\section*{Fixed poles of the non-equilibrium response: the assumption that the pump has ended}

Atomic units are used unless a unit is written. The nucleus is clamped. The field-free Hamiltonian $H_0$ is non-relativistic, with $H_0|n\rangle=E_n|n\rangle$. A field $f(t)$ along $z$ couples as $f(t)D$, where $D=\sum_i z_i$.

\subsection*{Where the assumption enters}

To first order in a probe field, $\delta\langle D\rangle(t)=\int dt'\,\chi(\tau,t')f(t')$ with $\tau=t-t'$. The response vanishes for $\tau<0$. For $\tau>0$ the Kubo formula gives
\begin{equation}
\chi(\tau,t')=-i\,\big\langle[\,U^\dagger(t,t')\,D\,U(t,t'),\,D\,]\big\rangle_{t'} .
\label{eq:kubo}
\end{equation}
Here $U$ propagates without the probe, and the average is taken in the pumped state at time $t'$.

Assume that the pump vanishes from $t'$ on. The assumption enters at one step: $U=e^{-iH_0\tau}$. Insert eigenstates and transform with $\int_0^\infty d\tau\,e^{i(\omega+i0)\tau}$ at fixed $t'$:
\begin{equation}
\chi(\omega,t')=\sum_{m,n}\frac{D_{mn}\,\big\langle[\,|m\rangle\langle n|,\,D\,]\big\rangle_{t'}}{\omega-(E_n-E_m)+i0}.
\label{eq:poles}
\end{equation}
The sums include integrals over the continuum. Pairs of discrete levels give poles at eigenvalue differences. The state and $t'$ enter the residues and leave the positions fixed.

Since $\langle D\rangle$ is an integral over the density, a Kohn--Sham (KS) system that reproduces the density has the same $\chi$. Its pole, the KS frequency plus the kernel correction, must therefore be independent of the pumped state.

\subsection*{Dropping it: a resonant tail}

Let a tail $F\cos\omega_0t$ of the pump persist, with constant $F>0$. It is resonant with a transition $g\to e$ of frequency $\omega_0$ between states of opposite parity, with dipole $d=\langle g|D|e\rangle>0$. Two premises are added:
\begin{itemize}
\item The dynamics is restricted to $g$ and $e$.
\item $Fd\ll\omega_0$, and terms oscillating at $2\omega_0$ in the rotating frame are dropped (rotating-wave approximation).
\end{itemize}
With Pauli matrices in the basis $(g,e)$, $H_0=-\omega_0\sigma_z/2$ and $D=d\sigma_x$. In the frame rotating with $H_0$ the dipole is $d(\sigma_x\cos\omega_0t+\sigma_y\sin\omega_0t)$. Multiplying by $F\cos\omega_0t$ and averaging over a cycle gives the Hamiltonian
\begin{equation}
\tilde H=\tfrac12\Omega\,\sigma_x,\qquad \Omega=Fd .
\label{eq:rabi}
\end{equation}
Over the delay $\tau$ it leaves $\sigma_x$ fixed and turns $\sigma_y$ into $\sigma_y\cos\Omega\tau-\sigma_z\sin\Omega\tau$. Let $\mathbf s=\langle\boldsymbol\sigma\rangle$ in this frame at $t'$, and write $\phi=\omega_0t'$ and $s_\perp=s_x\sin\phi-s_y\cos\phi$. The commutator in \eqref{eq:kubo} gives
\begin{equation}
\begin{split}
\frac{\chi}{2d^2}={}&s_z\sin\phi\,\cos(\omega_0\tau+\phi)\\
&+\big(s_\perp\sin\Omega\tau-s_z\cos\phi\,\cos\Omega\tau\big)\sin(\omega_0\tau+\phi).
\end{split}
\label{eq:driven}
\end{equation}
At $\Omega=0$ this is $\chi=-2d^2s_z\sin\omega_0\tau$, with residue $d^2s_z$ at $\omega_0$. For $\Omega>0$ the positive-frequency poles lie at $\omega_0$ and $\omega_0\pm\Omega$, with residues
\begin{equation}
R_0=id^2s_z\sin\phi\;e^{-i\phi},\qquad
R_\pm=\tfrac12d^2\big(s_z\cos\phi\mp is_\perp\big)e^{-i\phi}.
\label{eq:res}
\end{equation}
\begin{itemize}
\item The first correction is a splitting linear in $F$. The side poles are not eigenvalue differences of $H_0$.
\item $R_0+R_++R_-=d^2s_z$: the tail redistributes the field-free residue.
\item The three positions are still independent of $\mathbf s$.
\item $F$ enters \eqref{eq:driven} through $\Omega\tau$, so the field-free form is recovered for $\tau\ll1/\Omega$.
\end{itemize}

\subsection*{Li$^+$ in adiabatic exact exchange}

Take $g=1s^2\,{}^1S$, $e=1s2p\,{}^1P$ with zero angular momentum about $z$, and $Z=3$. Both electrons occupy one KS orbital $\varphi$. Adiabatic exact exchange (AEXX) then cancels half the Hartree potential:
\begin{equation}
i\partial_t\varphi=\Big[-\tfrac12\nabla^2-\frac Zr+\int d^3r'\,\frac{|\varphi(\mathbf r',t)|^2}{|\mathbf r-\mathbf r'|}+f(t)z\Big]\varphi .
\end{equation}
As a model, restrict $\varphi=c_aa+c_bb$ to two real normalised orbitals, $a\propto e^{-\zeta r}$ and $b\propto ze^{-\eta r}$. Let $h_a,h_b$ be their kinetic plus nuclear energies. Let $J_{ij}$ be the Coulomb integral between the densities $i^2$ and $j^2$, and $K$ that of the product $ab$ with itself. Then
\begin{equation}
\begin{aligned}
h_a&=\tfrac12\zeta^2-Z\zeta, & h_b&=\tfrac12\eta^2-\tfrac12Z\eta,\\
J_{aa}&=\tfrac58\zeta, & J_{bb}&=\tfrac{501}{1280}\eta,\\
J_{ab}&=\frac\eta2-\frac{\eta^5(3\zeta+\eta)}{2(\zeta+\eta)^5}, & K&=\frac{28\,\zeta^3\eta^5}{3(\zeta+\eta)^7},\\
z_{ab}&=\langle a|z|b\rangle=\frac{32\,\zeta^{3/2}\eta^{5/2}}{(\zeta+\eta)^5}.
\end{aligned}
\end{equation}
Choose $\zeta=Z-5/16$, which minimises the ground-state energy $2h_a+J_{aa}$. Choose $\eta$ to minimise the empty KS level $h_b+J_{ab}$.

Define $p=|c_b|^2$ and $q=c_a^*c_b$, so that $|q|^2=p(1-p)$. By parity, the KS matrix has the diagonal and off-diagonal elements
\begin{equation}
\begin{aligned}
\varepsilon_a&=h_a+(1-p)J_{aa}+pJ_{ab},\\
\varepsilon_b&=h_b+(1-p)J_{ab}+pJ_{bb},\\
M&=K(q+q^*)+z_{ab}f .
\end{aligned}
\end{equation}
The equations of motion are
\begin{equation}
\dot q=-i(\varepsilon_b-\varepsilon_a)q-i(1-2p)M,\qquad \dot p=-2M\,\mathrm{Im}\,q .
\label{eq:motion}
\end{equation}

\paragraph{Pump off.} Apply the rotating-wave approximation again, now also with $K\ll\omega_0$ and $|\omega(p)-\omega_0|\ll\omega_0$. Then $p$ is constant and $q$ rotates at the KS frequency plus the kernel correction,
\begin{equation}
\omega(p)=\varepsilon_b-\varepsilon_a+K(1-2p)=\omega_0+\Lambda p,
\label{eq:shift}
\end{equation}
where
\begin{equation}
\omega_0=h_b-h_a+J_{ab}-J_{aa}+K,\qquad
\Lambda=J_{aa}+J_{bb}-2(J_{ab}+K) .
\end{equation}
A probe kick $(\delta q,\delta p)$ at $t'$ evolves into $[\delta q-i\Lambda\tau\,q(t')\,\delta p]\,e^{-i\omega(p)\tau}$, so the pole lies at $\omega(p)$. Agreement with \eqref{eq:poles} would require $\Lambda=0$.

At $p=0$ a weak kick $f=\kappa\,\delta(t)$ gives $q=-i\kappa z_{ab}e^{-i\omega_0t}$. Hence $\langle D\rangle=4z_{ab}\,\mathrm{Re}\,q=-4\kappa z_{ab}^2\sin\omega_0t$. Comparison with $\chi=-2d^2\sin\omega_0\tau$ fixes $d=\sqrt2\,z_{ab}$. These ground-state values of $\omega_0$ and $d$ are used in \eqref{eq:rabi}.

\paragraph{Tail on.} With $Q=qe^{i\omega_0t}$, the cycle average of \eqref{eq:motion} is
\begin{equation}
\dot Q=-i\Lambda pQ-\frac{i\Omega}{2\sqrt2}(1-2p),\qquad
\dot p=-\frac{\Omega}{\sqrt2}\,\mathrm{Im}\,Q .
\end{equation}
These equations conserve $\Lambda p^2/2+(\Omega/\sqrt2)\,\mathrm{Re}\,Q$. Take the orbit through the ground state, on which this quantity is zero. Eliminating $Q$ with $|Q|^2=p(1-p)$ gives
\begin{equation}
\dot p^2=\tfrac12\Omega^2p(1-p)-\tfrac14\Lambda^2p^4 .
\label{eq:orbit}
\end{equation}
For $\Omega\ll\Lambda$ the turning point is $p_m=[2(\Omega/\Lambda)^2]^{1/3}\ll1$ to leading order. With $p=p_mx$ the period is
\begin{equation}
T=\frac{4}{\Lambda p_m}\int_0^1\frac{dx}{\sqrt{x(1-x^3)}}=\frac{4B(\tfrac16,\tfrac12)}{3\Lambda p_m},
\end{equation}
where $B$ is the beta function. A probe kick moves the system to a neighbouring closed orbit, so $\delta Q$ is a $T$-periodic function plus $\tau$ times another. The AEXX poles therefore lie on the ladder $\omega_0+k\Omega_A$, with integer $k$ and
\begin{equation}
\Omega_A=\frac{2\pi}{T}=\frac{3\pi}{2B(\tfrac16,\tfrac12)}\,\big(2\Lambda\Omega^2\big)^{1/3}.
\label{eq:ladder}
\end{equation}
This spacing scales as $F^{2/3}$, whereas the splitting \eqref{eq:rabi} scales as $F$.

\subsection*{Size of the correction}

All values belong to the two-orbital model. The exponents are $\zeta=2.6875$ and $\eta=1.027$. They give $J_{aa}=1.680$, $J_{bb}=0.402$, $J_{ab}=0.506$, $K=0.0212$ and $d=0.301$. Hence $\omega_0=62.2$~eV and $\Lambda=28.0$~eV. Since $\Lambda\neq0$, AEXX violates the fixed-pole condition.

Take a tail of amplitude $F=1$~V/nm. For comparison, take a pump that has ended and left $p=0.01$.
\begin{center}
\begin{tabular}{lll}
\hline
Effect & Formula & Size (meV)\\
\hline
Two-level splitting, tail on & $\Omega$ & 15.9\\
AEXX pole spacing, tail on & $\Omega_A$ & 157\\
AEXX pole shift, pump off & $\Lambda p$ & 280\\
\hline
\end{tabular}
\end{center}
The small parameters are $\Omega/\omega_0=0.0256$\,\%, $K/\omega_0=0.927$\,\%, $\Lambda p/\omega_0=0.449$\,\% and $p_m=0.867$\,\%. Equation \eqref{eq:ladder} agrees to within 1\,\% with the spacing obtained by integrating \eqref{eq:orbit} numerically.

Dropping the assumption thus adds side poles at $\pm15.9$~meV from the line. The field-free response holds for delays short compared with $1/\Omega=41.3$~fs. On the orbit through the ground state, AEXX overestimates the spacing by a factor of 9.8, and this factor grows as $F^{-1/3}$ when the tail weakens. The spurious AEXX shift with the pump off is 17.5 times the splitting. A tail would need an amplitude $\Lambda p/d=17.5$~V/nm to displace the side poles by as much.

Does AEXX approach the two-level splitting as the tail weakens? The plot shows $\Omega=Fd$ and the spacing $\Omega_A$ of \eqref{eq:ladder}, on the orbit through the ground state, against $F$ for Li$^+$ with $d=0.301$ and $\Lambda=28.0$~eV held fixed. Both vanish with $F$, but their slopes on the logarithmic axes are $1$ and $2/3$, so the ratio $\Omega_A/\Omega$, which is 9.8 at $F=1$~V/nm, grows toward weaker tails.

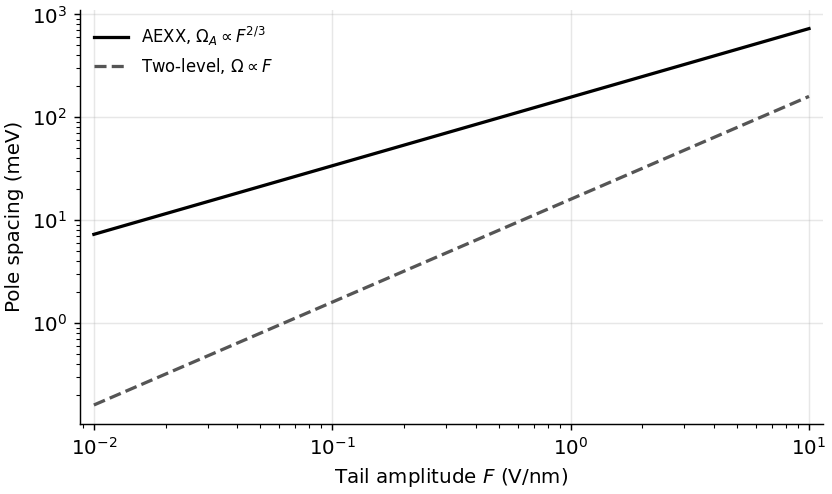

